# Appendix: The thermophoretic dust-free layer above a hot wafer

## Statement and conventions

Tungsten particles are suspended in an argon and hydrogen mixture that flows in axisymmetric stagnation flow onto a hot wafer. The height $z$ is measured from the wafer into the gas, and $r$ is the distance from the symmetry axis. The region considered is $0\le z\le H$. In it the gas has uniform density and the velocity

$$u_r=b\,r\,z,\qquad u_z=-b\,z^2,\qquad b>0 .$$

Both components vanish at $z=0$, as the no-slip condition and the impermeable wafer require. The constant $b$ is the wall shear rate divided by $r$, because $\partial u_r/\partial z=b\,r$.

The temperature depends on $z$ alone and falls away from the wafer. With $G=-(dT/dz)_{z=0}>0$, wafer temperature $T_w$, kinematic viscosity $\nu$ of the gas at the wafer and thermophoretic coefficient $K_T$, the thermophoretic velocity $-K_T\nu\,\nabla T/T$ points in the direction of increasing $z$. It is taken as uniform in the region, at its wafer value

$$V=\frac{K_T\,\nu\,G}{T_w}>0 .$$

A particle moves with the sum of gas velocity and thermophoretic velocity:

$$v_r=b\,r\,z,\qquad v_z=V-b\,z^2 . \tag{1}$$

**Result.** Let particles enter at $z=H$ with uniform number density $n_0$, and let none be released by the wafer or formed in the region. Without Brownian diffusion, the steady number density is zero for $0<z<\delta$ and $n_0$ for $\delta<z\le H$, where

$$\boxed{\;\delta=\sqrt{\frac{V}{b}}=\sqrt{\frac{K_T\,\nu\,G}{b\,T_w}}\;} \tag{2}$$

and $\delta<H$ is presupposed. The height $\delta$ does not depend on the radial position $r$. It is also the same for particles of all sizes that share one value of $K_T$.

Both derivations use the divergence of the particle velocity (1):

$$\nabla\cdot\mathbf v=\frac1r\frac{\partial (r v_r)}{\partial r}+\frac{\partial v_z}{\partial z}=2bz-2bz=0 . \tag{3}$$

## First derivation: particle trajectories

This route follows individual particles and sets diffusion to zero from the start.

**Axial motion.** With $\delta^2=V/b$, the axial part of (1) is

$$\frac{dz}{dt}=b\,(\delta^2-z^2). \tag{4}$$

For a particle that starts at $z_0>\delta$, separation of variables gives

$$\frac{1}{2\delta}\ln\frac{z-\delta}{z+\delta}=\frac{1}{2\delta}\ln\frac{z_0-\delta}{z_0+\delta}-b\,t .$$

Solving for $z$ yields

$$z(t)=\delta\,\frac{1+q\,e^{-2b\delta t}}{1-q\,e^{-2b\delta t}},\qquad q=\frac{z_0-\delta}{z_0+\delta}. \tag{5}$$

Since $0<q<1$, the numerator exceeds the denominator at every finite time, so $z(t)>\delta$. As $t\to\infty$, $z(t)\to\delta$. The particle thus approaches the height $\delta$ from above and does not cross it. At late times its distance from that height decays as $e^{-2b\delta t}$.

**Radial motion.** The particle's descent comes to rest, while its outward motion continues. Along a trajectory,

$$\frac{d}{dt}\left[r^2(z^2-\delta^2)\right]=2b\,r^2z\,(z^2-\delta^2)+2b\,r^2z\,(\delta^2-z^2)=0 .$$

A particle that starts at $(r_0,z_0)$ therefore moves on the curve

$$r^2\,(z^2-\delta^2)=r_0^2\,(z_0^2-\delta^2). \tag{6}$$

For $r_0>0$ the height tends to $\delta$ as $r$ grows. A particle on the axis stays there and approaches the same height by (5).

**Density above $\delta$.** Take any point $(r,z)$ with $\delta<z<H$. By (6), the trajectory through it entered at $z=H$ at the radius

$$r_0=r\,\sqrt{\frac{z^2-\delta^2}{H^2-\delta^2}} .$$

Particle conservation without diffusion reads $\partial n/\partial t+\nabla\cdot(n\mathbf v)=0$. Along a trajectory this becomes $dn/dt=-n\,\nabla\cdot\mathbf v$, which is zero by (3). The density at the point therefore equals its value at entry, $n_0$.

**Density below $\delta$.** Take a point with $0<z<\delta$. There $v_z>0$, so the trajectory through the point came from below. The solution of (4) that leaves the wafer at $t=0$ is

$$z(t)=\delta\tanh(b\,\delta\,t).$$

It reaches the height $z$ after the finite time $\operatorname{artanh}(z/\delta)/(b\delta)$. By the same invariant as in (6), it left the wafer at the radius $r\sqrt{1-z^2/\delta^2}$. Every trajectory in the lower region thus begins on the wafer. The wafer releases no particles, so $n=0$ there.

The two densities meet at $z=\delta$, which is the result (2).

## Second derivation: the limit of vanishing diffusion

This route follows no particle. It solves a steady boundary-value problem for the number density with a uniform diffusivity $D>0$, and then lets $D\to0$ at fixed $V$, $b$ and $H$.

**Equation and solution.** The particle flux is $\mathbf J=n\mathbf v-D\nabla n$. In the steady state without sources $\nabla\cdot\mathbf J=0$, and with (3) this becomes $\mathbf v\cdot\nabla n=D\nabla^2n$. The boundary conditions are $n=0$ at the wafer, which retains every particle that touches it, and $n=n_0$ at $z=H$. Neither depends on $r$, and the solution sought depends on $z$ alone:

$$D\,\frac{d^2n}{dz^2}=(V-b\,z^2)\,\frac{dn}{dz}. \tag{7}$$

This is a first-order equation for $dn/dz$, with the solution

$$\frac{dn}{dz}=C\exp\left[\frac{1}{D}\left(Vz-\frac{b\,z^3}{3}\right)\right]. \tag{8}$$

The exponent has its maximum for $z>0$ where $V-bz^2=0$, at $z=\sqrt{V/b}=\delta$. Introduce

$$s=\frac z\delta,\qquad h=\frac H\delta>1,\qquad P=\frac{V\delta}{D}.$$

Because $b\delta^3=V\delta$, the exponent in (8) is $P(s-s^3/3)$. Its maximum value $2P/3$ can be split off through

$$s-\frac{s^3}{3}-\frac23=-\frac{(s-1)^2(s+2)}{3}.$$

The boundary conditions then give

$$\frac{n(z)}{n_0}=\frac{\displaystyle\int_0^{z/\delta}w(s)\,ds}{\displaystyle\int_0^{h}w(s)\,ds},\qquad w(s)=\exp\left[-\frac P3(s-1)^2(s+2)\right]. \tag{9}$$

**The limit.** It remains to show that the weight $w$ collects at $s=1$ as $P\to\infty$. Choose $\varepsilon$ with $0<\varepsilon\le1$ and $1+\varepsilon/2\le h$.

*Weight outside the interval.* For $s\ge0$ one has $s+2\ge2$, so $w\le e^{-2P(s-1)^2/3}$. For $a>0$,

$$\int_\varepsilon^\infty e^{-ax^2}dx\le\int_\varepsilon^\infty\frac x\varepsilon\,e^{-ax^2}dx=\frac{e^{-a\varepsilon^2}}{2a\varepsilon}.$$

With $a=2P/3$ and two tails, the weight at $|s-1|\ge\varepsilon$ is at most

$$\frac{3}{2P\varepsilon}\,e^{-2P\varepsilon^2/3}.$$

*Total weight.* On $1\le s\le1+\varepsilon/2$ one has $s+2\le4$ and $(s-1)^2\le\varepsilon^2/4$, so $w\ge e^{-P\varepsilon^2/3}$. The total weight is at least $(\varepsilon/2)\,e^{-P\varepsilon^2/3}$.

The fraction of the weight at $|s-1|\ge\varepsilon$ is therefore bounded by

$$B=\frac{3}{P\varepsilon^2}\,e^{-P\varepsilon^2/3}. \tag{10}$$

It follows from (9) that $n/n_0\le B$ for $z\le(1-\varepsilon)\delta$, and $n/n_0\ge1-B$ for $(1+\varepsilon)\delta\le z\le H$. As $D\to0$, $P\to\infty$ and $B\to0$. Since $\varepsilon$ can be chosen as small as desired, $n\to0$ at every fixed height below $\delta$ and $n\to n_0$ at every fixed height above it. This is again the result (2).

**Width of the edge.** The same solution shows how diffusion rounds the step. With $s=1+y/\sqrt P$,

$$w=\exp\left[-y^2\left(1+\frac{y}{3\sqrt P}\right)\right].$$

For $s\ge0$ this is bounded by the integrable function $e^{-2y^2/3}$, and for fixed $y$ it tends to $e^{-y^2}$. By dominated convergence, as $P\to\infty$ at fixed $y$,

$$\frac{n}{n_0}\to\frac12\left[1+\operatorname{erf}(y)\right],\qquad y=\frac{z-\delta}{\ell},\qquad \ell=\frac{\delta}{\sqrt P}=\sqrt{\frac{D}{b\,\delta}} . \tag{11}$$

**Flux to the wafer.** At the wafer $n=0$, so the flux towards it is $J_w=D\,(dn/dz)_{z=0}$. Since $w(0)=e^{-2P/3}$ and $\sqrt P\int_0^h w\,ds\to\sqrt\pi$, equation (9) gives for large $P$

$$J_w=\frac{n_0D}{\delta}\,\frac{e^{-2P/3}}{\int_0^hw\,ds}\simeq\frac{n_0D}{\delta}\sqrt{\frac P\pi}\;e^{-2P/3}. \tag{12}$$

The flux vanishes in the limit $D\to0$, in agreement with the first derivation.

## A model calculation

The wafer temperature is $T_w=$ 700 K. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| thermophoretic coefficient $K_T$ | 0.5 |
| kinematic viscosity $\nu$ | 20 cm²/s |
| temperature gradient $G$ | 100 K/cm |
| flow constant $b$ | 1000 m⁻¹ s⁻¹ |
| entry height $H$ | 8 mm |
| particle diffusivity $D$ | 0.01 cm²/s |

The results below are those of this model.

The thermophoretic velocity is $V=$ 1.43 cm/s, and (2) gives

$$\delta=3.78\ \text{mm}.$$

This lies below $H$, as presupposed. A linear temperature profile with gradient $G$ falls by 5.4 % of $T_w$ between the wafer and $\delta$.

The time constant of the late approach to $\delta$ is $1/(2b\delta)=$ 0.132 s. A particle that enters at $z=H$ and $r=r_0>0$ has, by (6), descended to 4.45 mm when it reaches $r=3r_0$.

For the assumed diffusivity $P=$ 54.0, and the edge length is $\ell=$ 0.514 mm. Equation (9) gives the following profile.

| $z/\delta$ | $n/n_0$ |
|---|---|
| 1/2 | 1.29 × 10⁻⁶ |
| 3/4 | 0.00713 |
| 1 | 0.513 |
| 5/4 | 0.997 |
| 3/2 | 1.00 |

With $\varepsilon=1/2$ the bound (10) is $B=$ 0.00247. The first and last rows of the table satisfy it.

The density profile steepens towards a step at $\delta$ as the diffusivity decreases. The curves show (9) for $D=$ 0.1, 0.01 and 0.001 cm²/s, with $V$, $b$ and $H$ held at their values in the model.

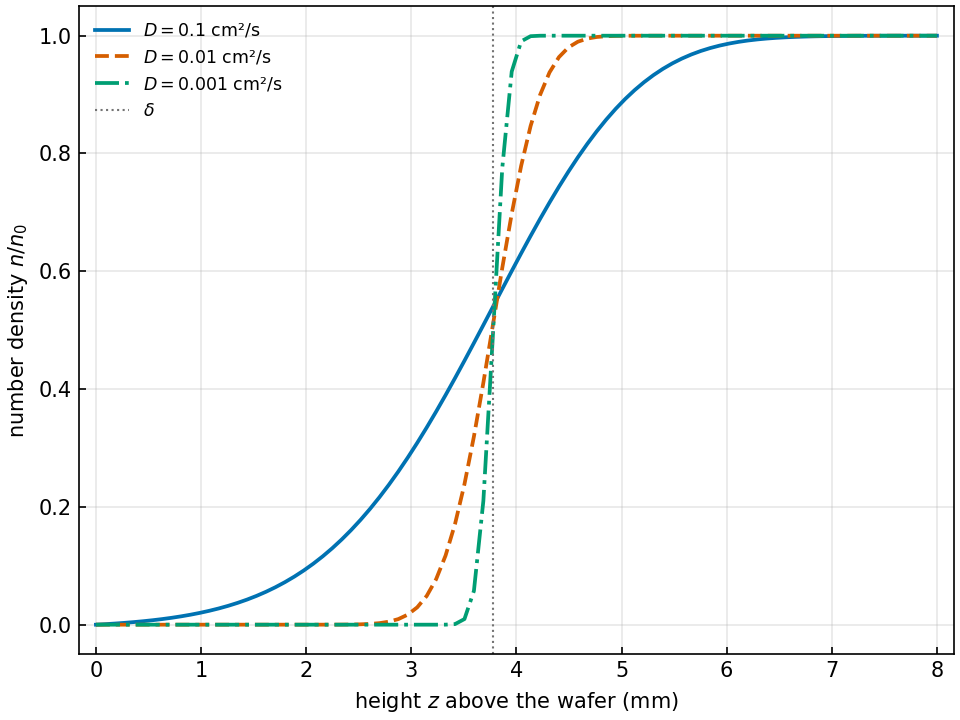

## What each route assumes

**Shared premises.** Both derivations rest on the velocity field (1). This contains the near-wall form of the gas flow up to $z=H$, a uniform $V$, and particles that take up the sum of gas and drift velocity without delay. The particles neither collide with one another nor alter the gas flow. None are formed in $0<z<H$.

Gravity is omitted. If the wafer faces upward and a particle has a uniform settling speed $v_g$, then $v_z=V-v_g-bz^2$. The divergence (3) is unchanged, and both derivations hold with $V$ replaced by $V-v_g$. For $V>v_g$ the edge lies at $\sqrt{(V-v_g)/b}$, so particles with different settling speeds have different edges.

**The trajectory route** assumes in addition:

- Diffusion is absent from the outset.
- The wafer releases no particles.
- The density at entry is uniform and steady. This fixes the value $n_0$ above the edge and is not needed for the empty region below it.

The position of the edge follows from less than the quadratic law. Let $v_z(z)$ be any continuously differentiable function that is positive on $0\le z<\delta$, zero at $\delta$ and negative above. Uniqueness of the solutions of $dz/dt=v_z(z)$ then prevents a particle from crossing $\delta$ in finite time. Each trajectory below $\delta$ still leads back to the wafer in finite time, because $v_z$ has a positive minimum between the wafer and the point considered. The uniform density above the edge does use (3).

**The diffusion route** assumes in addition:

- The diffusivity is positive and uniform, and it tends to zero while $V$, $b$ and $H$ stay fixed.
- The wafer retains every particle that touches it, so $n=0$ at $z=0$.
- The density is steady and depends on $z$ alone.

This route uses (3) already in setting up (7). In return it gives the edge length (11) and the wafer flux (12), which the trajectory route, with $D=0$, does not contain.